Leak events in a temporal-contrast pixel

Problem

In a temporal-contrast pixel, the photoreceptor voltage V_p drives a floating node X through a capacitor C1. Node X is the input of an inverting amplifier. A feedback capacitor C2 and an open reset switch connect X to the amplifier output V_o. In a hot sensor, the reverse-biased junction of the switch leaks a current I_L into X.

Data:
• leakage I_L = 50 fA, positive into X
• feedback capacitor C2 = 5 fF
• input capacitor C1 = 100 fF (assumed)
• threshold step V_h = 0.1 V at the amplifier output (assumed)
• reset hold time t_r = 1 ms (assumed)

V_p rises with light. A reset sets V_o to V_r. An ON event occurs when V_o falls to V_r − V_h, an OFF event when it rises to a threshold above V_r. Each event triggers a reset.

Find, for one pixel:
(a) the polarity and rate of events in a static scene with instantaneous resets;
(b) the rate when each reset lasts t_r;
(c) the slope of V_p that cancels the leak.

Model: the amplifier is ideal and holds X at a constant voltage. The temperature and the bulk voltage are constant, so the junction bias is constant; the junction is shielded from light, so I_L is constant too. The open switch conducts no channel current, its opening injects no charge, and the comparators are noiseless and instantaneous.

Solution

Step 1: charge balance at X. The currents entering through C1 and the junction leave through C2. With V_X constant,

C1 dV_p/dt + I_L = −C2 dV_o/dt

dV_o/dt = −(I_L + C1 dV_p/dt)/C2

Brightening (dV_p/dt > 0) and leakage into X both drive V_o down, towards the ON threshold.

Step 2: static scene. Here dV_p/dt = 0, so

dV_o/dt = −I_L/C2 = −(50 fA)/(5 fF) = −10 V/s,

where 1 A/F = 1 V/s. The output falls steadily from V_r, so every event is ON. It covers the step V_h in the time

t₁ = C2 V_h/I_L = 10 ms.

(a) An instantaneous reset restarts the same ramp, so the period is t₁ and the rate is

f = 1/t₁ = I_L/(C2 V_h) = 100 s⁻¹.

C1 has dropped out: with V_X and V_p both constant, its charge does not change.

(b) During the hold, V_o stays at V_r. The next ramp starts after t_r, and the period becomes t₁ + t_r:

f_r = 1/(t₁ + t_r) = I_L/(C2 V_h + I_L t_r) = 90.9 s⁻¹.

The ON event rate in a static scene is plotted against the leakage I_L for instantaneous resets and for resets lasting t_r = 1 ms, with C2 = 5 fF and V_h = 0.1 V held fixed. At small leakage the two curves nearly coincide. At large leakage the rate with the hold levels off towards 1/t_r = 1000 s⁻¹, while the rate with instantaneous resets keeps growing in proportion to I_L.

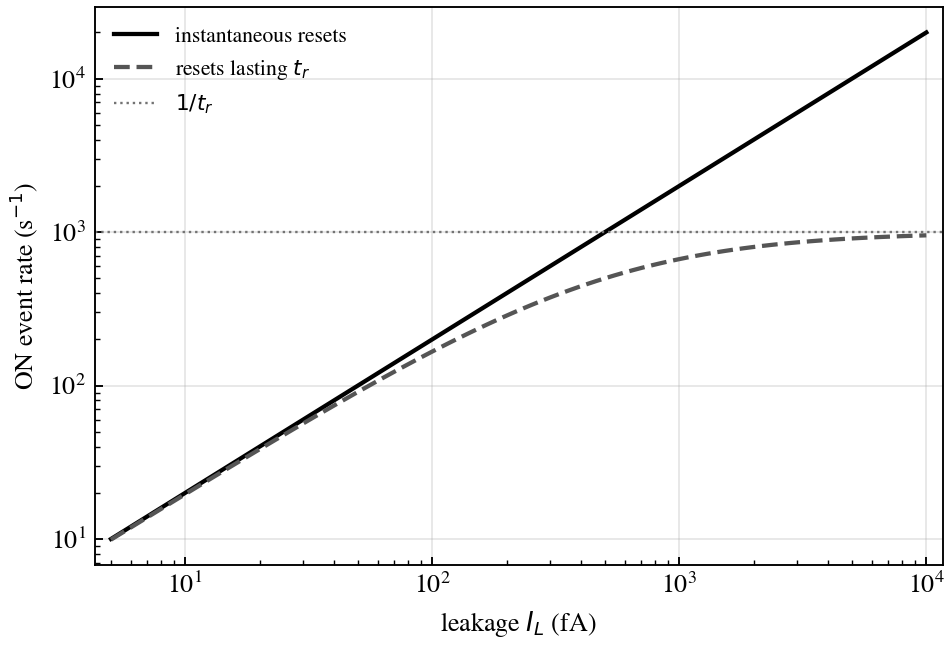

(c) Setting dV_o/dt = 0 in Step 1 gives

dV_p/dt = −I_L/C1 = −(50 fA)/(100 fF) = −0.500 V/s.

For a steady dimming with −I_L/C1 < dV_p/dt < 0, the sum I_L + C1 dV_p/dt is still positive. V_o then keeps falling, and the pixel reports ON events while the light decreases.

Answer

(a) ON events at 100 s⁻¹; (b) 90.9 s⁻¹; (c) −0.500 V/s. These are results of the model with the assumed C1, V_h and t_r.